# The square-root-$N$ law of doubles configuration interaction

A method is **size consistent** if the energy it gives for a set of noninteracting parts equals the sum of the energies it gives for the parts separately. Configuration interaction with double excitations (CID) minimizes the energy over linear combinations of a reference determinant and the determinants made from it by moving two electrons into empty orbitals. We derive the CID energy of $N$ identical, noninteracting bonds and show that its correlation part grows in magnitude as $\sqrt N$ at large $N$, whereas size consistency requires growth as $N$. We then identify the missing terms and evaluate the error for a model of dimers on a silicon surface.

## 1. Premises and conventions

1. **Units.** There are $N$ identical units with fixed nuclei and a spin-independent Hamiltonian. Each has two electrons and two real, orthonormal spatial orbitals. The bonding orbital $g$ is even and the antibonding orbital $u$ is odd under a symmetry operation that exchanges the two sites of the unit. Minimal-basis H₂ and a symmetric two-site π bond, whether of ethylene or of a surface dimer, are models of this kind.
2. **No coupling.** Orbitals on different units are orthogonal, and there is neither electron transfer nor interaction between units. The Hamiltonian is therefore $\hat H=\sum_{i=1}^N\hat h_i$, where $\hat h_i$ acts on unit $i$ alone.
3. **Reference.** The reference determinant $\Phi_0$ has both electrons of every unit in $g$. We seek the lowest state with the same conserved quantum numbers as $\Phi_0$.
4. **Energy zero.** Energies are measured from $\langle\Phi_0|\hat H|\Phi_0\rangle$. The energy of the state sought is then its **correlation energy**.

Full configuration interaction (FCI) means diagonalizing $\hat H$ in this orbital basis with no limit on the number of excited electrons. It is the standard against which we measure CID.

## 2. One unit

Two electrons in four spin orbitals give six determinants. Four of them have one electron in $g$ and one in $u$. These are odd, and the Hamiltonian, which conserves parity, cannot couple them to the even reference. The remaining two are even singlets:

$$
|0\rangle=|g{\uparrow}\,g{\downarrow}|,\qquad |1\rangle=|u{\uparrow}\,u{\downarrow}|.
$$

Let $\eta_g$ and $\eta_u$ be the one-electron energies of the orbitals, and $J_{gg}$ and $J_{uu}$ the repulsion energies of two electrons in the same orbital. By the Slater–Condon rules the two determinants differ in energy by

$$
2\Delta=(2\eta_u+J_{uu})-(2\eta_g+J_{gg}),
$$

and their coupling is the exchange integral of the electron repulsion $v$,

$$
K=\iint g(\mathbf r_1)u(\mathbf r_1)\,v(r_{12})\,g(\mathbf r_2)u(\mathbf r_2)\,d^3r_1\,d^3r_2 .
$$

We take $\Delta>0$ and $K>0$ as further premises. Note that $\Delta$ is half the excitation energy. In the basis $|0\rangle,|1\rangle$,

$$
\hat h=\begin{pmatrix}0&K\\K&2\Delta\end{pmatrix}.\tag{1}
$$

The eigenvalues obey $\varepsilon(\varepsilon-2\Delta)=K^2$, and the lower one is

$$
\varepsilon=\Delta-\sqrt{\Delta^2+K^2}.\tag{2}
$$

Write its eigenvector as $|0\rangle+\tau|1\rangle$. The first row of the eigenvalue equation reads $K\tau=\varepsilon$, so the amplitude is $\tau=\varepsilon/K$, which is negative.

## 3. Full CI for $N$ units

By premise 2, the electron number and the parity of each unit are conserved separately. The state sought therefore lies in the space where every unit has two electrons and even parity. This space is spanned by the $2^N$ products in which each unit is in $|0\rangle$ or $|1\rangle$.

Each $\hat h_i$ acts on a different factor of these products. Products of one-unit eigenvectors are thus eigenvectors of $\hat H$, they form a complete set, and their energies add. The lowest has every unit in its lower state:

$$
\Psi_{\rm FCI}=\prod_{i=1}^N\bigl(|0\rangle_i+\tau|1\rangle_i\bigr),\qquad
E_{\rm FCI}(N)=N\left[\Delta-\sqrt{\Delta^2+K^2}\right].\tag{3}
$$

Since $E_{\rm FCI}(N)=N\varepsilon$, FCI is size consistent.

## 4. CID for $N$ units

### Step 1: select the determinants

A double excitation of $\Phi_0$ falls into one of three classes:

- It changes the electron number of some unit, and so is uncoupled from the state sought.
- It moves one electron from $g$ to $u$ on each of two units. Both units become odd, so it is uncoupled as well.
- It moves both electrons of one unit $i$ from $g$ to $u$. We call this determinant $\Phi_i$.

The third class supplies $N$ determinants, and the trial function is

$$
\Psi_{\rm CID}=\Phi_0+\sum_{i=1}^N c_i\,\Phi_i .\tag{4}
$$

A single excitation changes either an electron number or a parity, so it is also uncoupled. This has two consequences. The reference satisfies Brillouin's condition and is a restricted Hartree–Fock solution, and adding single excitations to (4) leaves the energy unchanged.

### Step 2: form the matrix

According to (1), $\hat h_i$ flips unit $i$ between $|0\rangle$ and $|1\rangle$ with amplitude $K$, and contributes $2\Delta$ when that unit is in $|1\rangle$. No fermionic signs arise, because operators that move electron pairs on different units commute. Hence

$$
\langle\Phi_0|\hat H|\Phi_0\rangle=0,\qquad
\langle\Phi_0|\hat H|\Phi_i\rangle=K,\qquad
\langle\Phi_i|\hat H|\Phi_j\rangle=2\Delta\,\delta_{ij}.\tag{5}
$$

The last element vanishes for $i\ne j$ because $\Phi_i$ and $\Phi_j$ differ on two units, while each term of $\hat H$ acts on one. By the Rayleigh–Ritz principle, the CID energy is the lowest eigenvalue of this matrix of order $N+1$.

### Step 3: reduce it to two dimensions

Introduce the normalized symmetric combination

$$
\Phi_S=\frac1{\sqrt N}\sum_{i=1}^N\Phi_i .
$$

Its diagonal element is $2\Delta$. Its coupling to the reference is a sum of $N$ equal terms times the normalization factor:

$$
\langle\Phi_0|\hat H|\Phi_S\rangle=\frac{NK}{\sqrt N}=\sqrt N\,K .
$$

Any combination $\sum_i d_i\Phi_i$ orthogonal to $\Phi_S$ has $\sum_i d_i=0$. Its coupling to the reference, $K\sum_i d_i$, is then zero, and by (5) it is an eigenvector of the CID matrix with eigenvalue $2\Delta$. There are $N-1$ independent combinations of this kind. What remains, in the basis $\Phi_0,\Phi_S$, is

$$
\begin{pmatrix}0&\sqrt N\,K\\ \sqrt N\,K&2\Delta\end{pmatrix}.\tag{6}
$$

This is the one-unit matrix with $K$ replaced by $\sqrt N K$. The coupling grows with the system, while the excitation energy stays fixed.

### Step 4: solve

The secular equation of (6) is

$$
E(E-2\Delta)=NK^2 .\tag{7}
$$

Its roots have the product $-NK^2$, so one is negative and one is positive. The negative root also lies below the eigenvalues $2\Delta$ set aside in step 3. It is therefore the CID correlation energy:

$$
\boxed{E_{\rm CID}(N)=\Delta-\sqrt{\Delta^2+NK^2}}\tag{8}
$$

Under the stated premises, (8) holds for every $N\ge1$ and every positive ratio $K/\Delta$. For $N=1$ it coincides with (2).

## 5. Dependence on size

Define $R_N=\sqrt{\Delta^2+NK^2}$ and the crossover size

$$
N_*=(\Delta/K)^2 .
$$

Multiplying and dividing (8) by $\Delta+R_N$ gives

$$
E_{\rm CID}=-\frac{NK^2}{\Delta+R_N}
=-\frac{NK^2}{2\Delta}\cdot\frac{2}{1+\sqrt{1+N/N_*}} .\tag{9}
$$

**Small systems.** The last factor in (9) starts at one and falls steadily as $N/N_*$ rises, so the linear form $-NK^2/(2\Delta)$ requires $N\ll N_*$. For $N<N_*$ the binomial series of (8) and (3) converge and give

$$
E_{\rm CID}=-\frac{NK^2}{2\Delta}+\frac{N^2K^4}{8\Delta^3}-\dots,\qquad
E_{\rm FCI}=-\frac{NK^2}{2\Delta}+\frac{NK^4}{8\Delta^3}-\dots
$$

The two agree at second order in $K$. They first differ at fourth order, by $N(N-1)K^4/(8\Delta^3)$, which is proportional to the number of pairs of units.

**Large systems.** From $R_N^2-NK^2=\Delta^2$ it follows that $R_N-K\sqrt N=\Delta^2/(R_N+K\sqrt N)$. Inserting this in (8) gives

$$
E_{\rm CID}=-K\sqrt N+\Delta-\frac{\Delta^2}{R_N+K\sqrt N}.\tag{10}
$$

Because $R_N>K\sqrt N$, the last term is smaller in magnitude than $\Delta^2/(2\sqrt N\,K)$. For $N\gg N_*$ the energy thus approaches $\Delta-K\sqrt N$, and

$$
\lim_{N\to\infty}\frac{E_{\rm CID}}{\sqrt N}=-K,\qquad
\lim_{N\to\infty}\frac{E_{\rm CID}}{N}=0 .
$$

This is the square-root-$N$ law. The CID correlation energy per unit tends to zero, while the FCI value stays at $\varepsilon$.

**Fraction recovered.** Put $A=\Delta+R_1$, so that $\varepsilon=-K^2/A$. Dividing (9) by $N\varepsilon$ yields

$$
f(N)=\frac{E_{\rm CID}}{E_{\rm FCI}}=\frac{A}{\Delta+R_N}.\tag{11}
$$

The fraction equals one at $N=1$ and decreases strictly toward zero, so CID fails to be size consistent from $N=2$ onward. To find the size at which it reaches a chosen value $f$, solve (11) for $R_N=A/f-\Delta$ and square:

$$
N_f=\frac{A\,(A-2f\Delta)}{f^2K^2}.\tag{12}
$$

**Energy differences.** For even $N$, compare one calculation on the whole system with separate calculations on its two halves:

$$
\delta=E_{\rm CID}(N)-2E_{\rm CID}(N/2)=N\varepsilon\,\bigl[f(N)-f(N/2)\bigr]>0 .\tag{13}
$$

The sign follows because $\varepsilon$ and the bracket are both negative. The reference energies add and cancel from this difference. CID therefore assigns an energy cost to joining two halves that do not interact.

## 6. The missing terms

In the normalized FCI state (3), each unit is excited independently with probability

$$
p=\frac{\tau^2}{1+\tau^2}.
$$

The number of excited units follows a binomial distribution with mean $Np$. The CID space holds the determinants with zero or one excited unit, whose combined weight in the FCI state is

$$
W=(1-p)^N+Np\,(1-p)^{N-1}.\tag{14}
$$

Since $0<p<1$, this weight tends to zero as $N$ grows.

The lower eigenvector of (6) is proportional to $\Phi_0+[E_{\rm CID}/(\sqrt N K)]\,\Phi_S$. Using $E_{\rm CID}=\Delta-R_N$ and $NK^2=R_N^2-\Delta^2$, the mean number of excited units in the CID state is

$$
w=\frac{E_{\rm CID}^2}{E_{\rm CID}^2+NK^2}=\frac12\left(1-\frac{\Delta}{R_N}\right)<\frac12 .\tag{15}
$$

CID thus keeps this number below one half at any size, while the FCI number grows in proportion to $N$.

To locate the error in the equations, extend (4) by the higher excitations. Let $c_{ij}$ be the coefficient of the quadruple excitation in which units $i$ and $j$ are both in $|1\rangle$. Projecting $\hat H\Psi=E\Psi$ on $\Phi_0$ and on $\Phi_i$ gives

$$
E=K\sum_j c_j,\qquad K+2\Delta c_i+K\sum_{j\ne i}c_{ij}=E\,c_i .\tag{16}
$$

CID sets $c_{ij}=0$. With all $c_i=c$, as in $\Phi_S$, the equations become $K+2\Delta c=NKc^2$, which is (7) with $E=NKc$. The right side contains the correlation energy of all $N$ units, and nothing on the left balances it.

The product (3) has $c_{ij}=c_ic_j$ instead. With this choice the quadruple term in (16) cancels every term of $Ec_i=Kc_i\sum_jc_j$ that has $j\ne i$, leaving

$$
K+2\Delta c_i-Kc_i^2=0 .\tag{17}
$$

This is the **coupled-pair equation**, and $N$ has dropped out of it. Its negative root is $c_i=(\Delta-R_1)/K=\tau$, so the first of equations (16) gives $E=N\varepsilon$.

Finally, let $\hat b_i^\dagger$ turn $|0\rangle_i$ into $|1\rangle_i$. These operators commute and their squares vanish, so

$$
\exp\Bigl(\tau\sum_i\hat b_i^\dagger\Bigr)\Phi_0=\prod_i\bigl(1+\tau\hat b_i^\dagger\bigr)\Phi_0=\Psi_{\rm FCI}.
$$

The left side is the coupled-cluster doubles wavefunction. For these noninteracting units it reproduces FCI with one amplitude per unit, the same number that CID uses.

## 7. Numerical illustration: isolated π bonds on a model silicon surface

Consider $N$ isolated, symmetric dimers. Each has two orthonormal dangling-bond orbitals, $a$ and $b$, that share two electrons in a π bond. We describe a dimer by the Pariser–Parr–Pople (PPP) Hamiltonian

$$
\hat h_{\rm PPP}=-t\sum_\sigma\bigl(\hat a_\sigma^\dagger\hat b_\sigma+\hat b_\sigma^\dagger\hat a_\sigma\bigr)
+U\bigl(\hat n_{a\uparrow}\hat n_{a\downarrow}+\hat n_{b\uparrow}\hat n_{b\downarrow}\bigr)
+V(\hat n_a-1)(\hat n_b-1).
$$

Here $\hat a_\sigma^\dagger$ and $\hat b_\sigma^\dagger$, labeled by spin $\sigma$, each create one electron on a site, and the $\hat n$ are occupation numbers. The hopping energy is $t>0$, the on-site repulsion is $U$, and the intersite repulsion is $V<U$. Each site has a core charge of $+1$.

The even singlets have the spatial parts $C=(ab+ba)/\sqrt2$ (covalent) and $I=(aa+bb)/\sqrt2$ (ionic), with diagonal energies $0$ and $U-V$. Hopping turns each of $aa$ and $bb$ into $-t(ab+ba)$, so the coupling between $C$ and $I$ is $-2t$.

With $g=(a+b)/\sqrt2$ and $u=(a-b)/\sqrt2$, we have $|0\rangle=(I+C)/\sqrt2$ and $|1\rangle=(I-C)/\sqrt2$. Their diagonal energies are $(U-V)/2-2t$ and $(U-V)/2+2t$, and their coupling is $(U-V)/2$. Subtracting the reference energy and comparing with (1) gives

$$
\Delta=2t,\qquad K=\frac{U-V}{2}.
$$

We take the assumed parameters $t$ = 0.5 eV, $U$ = 3.0 eV and $V$ = 2.4 eV, so the results below belong to the model and not to real silicon. They give $\Delta$ = 1 eV, $K$ = 0.300 eV and $N_*$ = 11.1. The correlation energy of one dimer is $\varepsilon$ = −44.0 meV. Equations (3), (8) and (11) give the following table.

| $N$ | $E_{\rm FCI}$ (eV) | $E_{\rm CID}$ (eV) | $f$ (%) |
|---:|---:|---:|---:|
| 1 | -0.044 | -0.044 | 100.0 |
| 2 | -0.088 | -0.086 | 98.0 |
| 10 | -0.440 | -0.378 | 85.9 |
| 100 | -4.403 | -2.162 | 49.1 |
| 1000 | -44.031 | -8.539 | 19.4 |
| 10000 | -440.307 | -29.017 | 6.6 |

Between the last two rows the FCI correlation energy grows tenfold. The CID value grows by a factor of 3.40, compared with the limiting factor $\sqrt{ 10 }$ = 3.16. In the last row the asymptote $\Delta-K\sqrt N$ is -29.000 eV, which lies above the CID value by 16.7 meV, as (10) requires.

The CID curve starts on the straight FCI line, bends away from it around the crossover size $N_*$ = 11.1, and approaches the line $K\sqrt N$ from below, so that its slope falls from nearly 1 toward 1/2. The plot shows the magnitudes of the correlation energies (3) and (8) against $N$ on logarithmic axes, with $\Delta$ = 1 eV and $K$ = 0.300 eV held fixed.

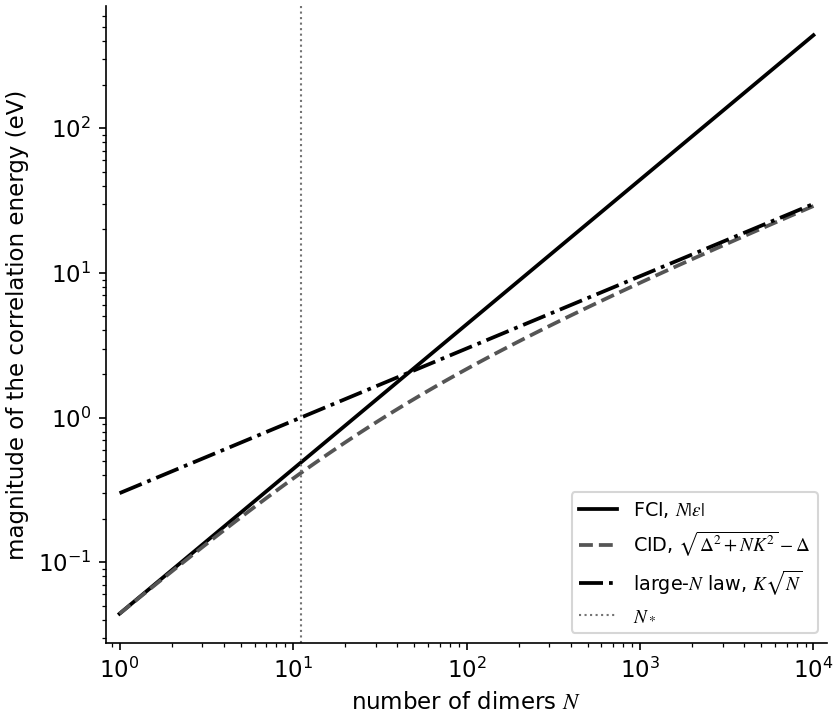

By (12), the fraction recovered passes through one half at $N$ = 94.8. For 100 dimers, the FCI state has on average 2.11 excited units, against 0.342 in the CID state, and the CID space holds 37.4 % of the FCI weight. By (13), a CID calculation on these 100 dimers lies 0.528 eV above the sum of two CID calculations on 50 dimers each, although the interaction between the two groups is zero.